# Threshold voltage and maximum barrier thickness of a p-GaN gate HEMT with an AlN interlayer

**Question.** My normally-off HEMT has, from top to bottom, a gate metal, p-GaN, an AlGaN barrier, a 1 nm AlN interlayer and a GaN channel. For a single barrier of thickness $t_b$ I have the threshold formula

$$V_{th}=\frac{E_g-(E_F-E_v)}{q}-\frac{\sigma t_b}{\varepsilon}.$$

How does it follow from electrostatics, and what does the interlayer change? How thick may the AlGaN be before the device turns normally-on, and what does that limit imply for the electron density in the access regions, where the p-GaN has been removed?

---

**Answer.** The interlayer adds its own polarization voltage, while all the band offsets still cancel:

$$V_{th}=\frac{E_g-\delta_p}{q}-\frac{\sigma_b t_b}{\varepsilon_b}-\frac{\sigma_i t_i}{\varepsilon_i}.$$

Here $\delta_p=E_F-E_v$ in the neutral p-GaN, and the subscripts $b$ and $i$ denote the AlGaN barrier and the AlN interlayer. Setting $V_{th}>0$ gives the thickness limit. The derivation follows.

## Premises and conventions

The coordinate $z$ points from the gate towards the substrate, with $z=0$ at the p-GaN/AlGaN interface. The AlGaN occupies $0<z<t_b$ and the AlN occupies $t_b<z<t_b+t_i$. The charge $q$ is positive, $\phi$ is the electrostatic potential, and energies are electron energies.

1. The problem is one-dimensional. The layers have abrupt interfaces, fixed strain and linear permittivities $\varepsilon_b$ and $\varepsilon_i$.
2. The p-GaN and the channel GaN have the same gap $E_g$, the same band-edge alignment and the same built-in polarization. The built-in polarization along $+z$ exceeds that of GaN by $\sigma_b>0$ in the AlGaN and by $\sigma_i>\sigma_b$ in the AlN.
3. The AlGaN and AlN contain no volume charge, and their interfaces carry polarization charge alone. The GaN below the channel has no net charge, and the electric field vanishes deep inside it.
4. The p-GaN is uniformly doped. Its contact is ohmic and causes no band bending. The gate current is zero, so the hole Fermi level in the p-GaN equals the Fermi level $E_{F,G}$ of the gate metal.
5. The source is grounded and the drain bias is small, so the channel has the source Fermi level $E_{F,S}$. The gate voltage obeys $E_{F,S}-E_{F,G}=qV_G$.
6. Threshold is the gate voltage at which the conduction-band edge of the GaN, at its interface with the AlN, reaches $E_{F,S}$. Electron charge in the channel is set to zero up to that point.

## Step 1: polarization charges

Write the displacement as $\varepsilon\mathcal E+P_0$, where $P_0$ is the built-in polarization and $\mathcal E$ is the field along $+z$. Without free interface charge this displacement is continuous. The quantity $D=\varepsilon\mathcal E$ therefore jumps by minus the jump of $P_0$. Going downwards, the jumps of $D$ are

- $-\sigma_b$ at p-GaN/AlGaN,
- $\sigma_b-\sigma_i$ at AlGaN/AlN,
- $+\sigma_i$ at AlN/GaN.

Their sum is zero, because the stack begins and ends with GaN of the same built-in polarization.

## Step 2: fields up to threshold

By premises 3 and 6, $D=0$ in the GaN below the barrier. Working upwards through the three jumps gives

$$D_i=-\sigma_i,\qquad D_b=-\sigma_b,\qquad D_p=0. \tag{1}$$

Here $D_p$ is the value in the p-GaN at its lower face. The fields in both barrier layers point towards the gate.

## Step 3: the p-GaN is flat

The result $D_p=0$ concerns one face of the p-GaN. The whole layer still has to be shown to be flat.

Let $\psi(z)$ be the potential in the p-GaN relative to its value in neutral material, and let $\varepsilon_p$ be the permittivity there. Poisson's equation reads

$$\varepsilon_p\psi''=-\rho(\psi),\qquad \rho(0)=0.$$

Raising $\psi$ at a fixed hole Fermi level moves the valence band down relative to that level. The hole density falls and the number of ionized acceptors does not fall, so $\rho$ decreases. Hence $\psi\rho(\psi)\le 0$, and therefore $\psi\psi''\ge 0$.

The boundary conditions are $\psi=0$ at the ohmic contact and $\psi'=0$ at the barrier. Integrating the derivative of $\psi\psi'$ over the layer gives

$$\int\left[(\psi')^2+\psi\psi''\right]dz=\left[\psi\psi'\right]=0.$$

Neither term in the integrand is negative, so both vanish. Thus $\psi'=0$ throughout, and the contact condition gives $\psi=0$. Flat bands in the p-GaN are a consequence of the premises.

The conduction-band edge in the p-GaN is therefore

$$E_{c,p}=E_{F,G}+E_g-\delta_p. \tag{2}$$

## Step 4: voltage across the two barrier layers

Since $\phi'=-\mathcal E$, equation (1) makes the potential rise towards the channel. Integrating the constant fields gives

$$U\equiv\phi(t_b+t_i)-\phi(0)=\frac{\sigma_b t_b}{\varepsilon_b}+\frac{\sigma_i t_i}{\varepsilon_i}. \tag{3}$$

An electron energy level tied to the local potential drops by $qU$ across the barrier.

## Step 5: cancellation of the offsets

Let the conduction-band edges of AlGaN and AlN lie $\Delta E_b$ and $\Delta E_i$ above that of GaN at equal electrostatic potential. Following the band edge from the p-GaN to the channel gives

$$E_{c,ch}=E_{c,p}+\Delta E_b-q\frac{\sigma_b t_b}{\varepsilon_b}+(\Delta E_i-\Delta E_b)-q\frac{\sigma_i t_i}{\varepsilon_i}-\Delta E_i.$$

The three offset steps add to zero, which leaves

$$E_{c,ch}=E_{c,p}-qU. \tag{4}$$

The AlN therefore enters the threshold through its polarization voltage and not through its band offset.

## Step 6: threshold voltage

Define the voltage

$$V_0=\frac{E_g-\delta_p}{q}.$$

Inserting (2) into (4) and using $E_{F,G}=E_{F,S}-qV_G$ gives

$$E_{c,ch}-E_{F,S}=q\,(V_0-U-V_G). \tag{5}$$

Before electrons enter, the channel edge follows the gate voltage one for one. It reaches the source Fermi level at

$$\boxed{V_{th}=\frac{E_g-\delta_p}{q}-\frac{\sigma_b t_b}{\varepsilon_b}-\frac{\sigma_i t_i}{\varepsilon_i}} \tag{6}$$

For $t_i=0$ this is the single-barrier formula in the question. At $V_G=0$, equation (5) places the channel edge above the Fermi level by $qV_{th}$. A positive $V_{th}$ therefore means normally-off operation under the threshold criterion of premise 6.

## Step 7: maximum AlGaN thickness

Requiring $V_{th}>0$ in (6) and solving for $t_b$ gives

$$\boxed{t_b<t_{max}=\frac{\varepsilon_b}{\sigma_b}\left(V_0-\frac{\sigma_i t_i}{\varepsilon_i}\right)} \tag{7}$$

A positive AlGaN thickness can satisfy this if the bracket is positive, which requires

$$t_i<\frac{\varepsilon_i V_0}{\sigma_i}. \tag{8}$$

For a prescribed threshold $V_t$ instead of zero, the required thickness is

$$t_b=\frac{\varepsilon_b}{\sigma_b}\left(V_0-V_t-\frac{\sigma_i t_i}{\varepsilon_i}\right). \tag{9}$$

Equation (7) also shows how the two layers trade against each other. Adding a thickness $t_i$ of AlN lowers the AlGaN limit by

$$\frac{\varepsilon_b\sigma_i}{\sigma_b\varepsilon_i}\,t_i. \tag{10}$$

## Step 8: electron density in the access regions

Now remove the p-GaN but leave the AlGaN and AlN thicknesses unchanged. This part needs three further premises:

- The conduction-band edge at the bare AlGaN surface is pinned at $\Phi_s$ above the Fermi level, independently of $t_b$.
- The channel holds a sheet density $n_s$ of electrons at the AlN/GaN interface, and the field below this sheet is zero.
- The GaN band edge at that interface lies $\Delta\ge 0$ below the Fermi level.

The electron sheet changes the last jump of $D$ from $\sigma_i$ to $\sigma_i-qn_s$. Working upwards as before,

$$D_i=qn_s-\sigma_i,\qquad D_b=qn_s-\sigma_b.$$

With the abbreviation

$$S=\frac{t_b}{\varepsilon_b}+\frac{t_i}{\varepsilon_i},$$

the potential rise from the surface to the channel is $U-qn_sS$. The band edge starts at $\Phi_s$, loses the offset $\Delta E_b$ on the way from AlGaN to GaN, and must end at $-\Delta$:

$$\Phi_s-\Delta E_b-q(U-qn_sS)=-\Delta.$$

Define $\phi_a=(\Phi_s-\Delta E_b)/q$. Solving for the density and using $\Delta\ge0$ gives

$$qn_s=\frac{U-\phi_a-\Delta/q}{S}\le\frac{U-\phi_a}{S}\equiv q\bar n. \tag{11}$$

The quantity $\bar n$ is an upper bound on $n_s$, provided that $U>\phi_a$. Since $U=V_0-V_{th}$ by (6), it can also be written

$$q\bar n=\frac{V_0-V_{th}-\phi_a}{S}. \tag{12}$$

At fixed layer thicknesses and permittivities, a change of polarization that raises $V_{th}$ lowers this bound.

## Step 9: what the thickness limit does to the density

To find how $\bar n$ depends on the AlGaN thickness, separate the extra polarization of the AlN:

$$U=\sigma_bS+\beta,\qquad \beta=\frac{(\sigma_i-\sigma_b)t_i}{\varepsilon_i}.$$

Equation (11) then becomes

$$q\bar n=\sigma_b-\frac{\phi_a-\beta}{S}. \tag{13}$$

Because $S$ grows with $t_b$, the bound $\bar n$ grows with $t_b$ if $\phi_a>\beta$. If $\phi_a<\beta$, it falls with $t_b$, and the largest allowed thickness does not give the largest $\bar n$. The interlayer thus adds a condition to the statement that the thickness limit caps the access density.

Take $\phi_a>\beta$. At $t_b=t_{max}$ the threshold is zero, so $U=V_0$ and $S=(V_0-\beta)/\sigma_b$. Inserting both into (11) gives, for every normally-off design with the other parameters fixed,

$$\boxed{n_s<n_{max}=\frac{\sigma_b}{q}\,\frac{V_0-\phi_a}{V_0-\beta}} \tag{14}$$

This assumes $V_0>\phi_a$ as well as (8). Since $\phi_a>\beta$, the cap lies below $\sigma_b/q$.

Without the interlayer $\beta=0$, and for $\phi_a>0$ the cap is $(\sigma_b/q)(1-\phi_a/V_0)$. A positive $\beta$ reduces the denominator in (14), so the interlayer raises the cap on the access density even though it reduces the permitted AlGaN thickness.

## Numerical illustration

Take the 1 nm AlN interlayer and an AlGaN thickness of 8 nm. The relative permittivity of the AlN is set to the compiled static value along the $c$ axis, 9.21 (Martin Feneberg 2013), with the field along that axis. The other parameters are assumed and define a model device:

| Assumed parameter | Value |
|---|---:|
| GaN gap $E_g$ | 3.4 eV |
| $\delta_p$ in the p-GaN | 0.15 eV |
| AlGaN relative permittivity | 9.5 |
| $\sigma_b/q$ | 10¹³ cm⁻² |
| $\sigma_i/q$ | 6 × 10¹³ cm⁻² |
| surface level $\Phi_s$ | 1.8 eV |
| AlGaN/GaN offset $\Delta E_b$ | 0.3 eV |

**Threshold.** The p-GaN supplies $V_0=$ 3.25 V. The AlGaN takes 1.52 V of this and the AlN takes 1.18 V. Equation (6) leaves

$V_{th}=$ **0.547 V**,

so the model device is normally-off.

**Thickness limit.** Equation (7) gives $t_{max}=$ **10.9 nm** of AlGaN. With $t_i=0$ the same parameters would allow 17.1 nm. The interlayer therefore costs 6.19 nm of AlGaN, in agreement with (10). By (8), the AlN itself must stay thinner than 2.76 nm.

**Access regions.** Here $\phi_a=$ 1.50 V exceeds $\beta=$ 0.982 V, so the density bound grows with AlGaN thickness and (14) applies. The table compares three designs. The first is set by (9) for a prescribed threshold of 1 V, and the last is the limiting case.

| AlGaN thickness (nm) | $V_{th}$ (V) | bound $\bar n$ (cm⁻²) |
|---:|---:|---:|
| 5.62 | 1 | 5.92 × 10¹² |
| 8 | 0.547 | 6.99 × 10¹² |
| 10.9 | 0 | 7.72 × 10¹² |

Thinning the AlGaN raises the threshold and lowers the access-density bound. Without the interlayer the cap would be 5.38 × 10¹² cm⁻², below the 7.72 × 10¹² cm⁻² found with it. For this model device, the normally-off condition is therefore $t_b<$ 10.9 nm, and it keeps the access density below 7.72 × 10¹² cm⁻².

At the same threshold, the bound $\bar n$ is higher with a thicker AlN interlayer. The curves show this bound against the prescribed threshold $V_t$ for AlN thicknesses of 0, 0.5 and 1 nm, with the AlGaN thickness set by (9) at each point and the other parameters of the model device held fixed. Each curve falls as $V_t$ rises, and its value at $V_t=0$ is the cap for normally-off designs.

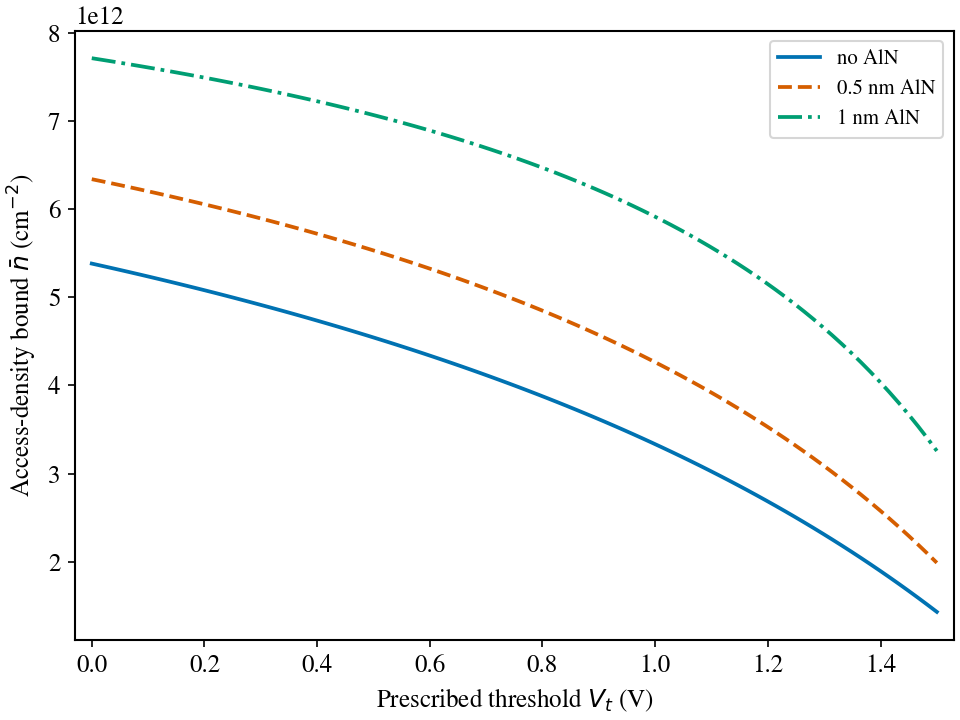

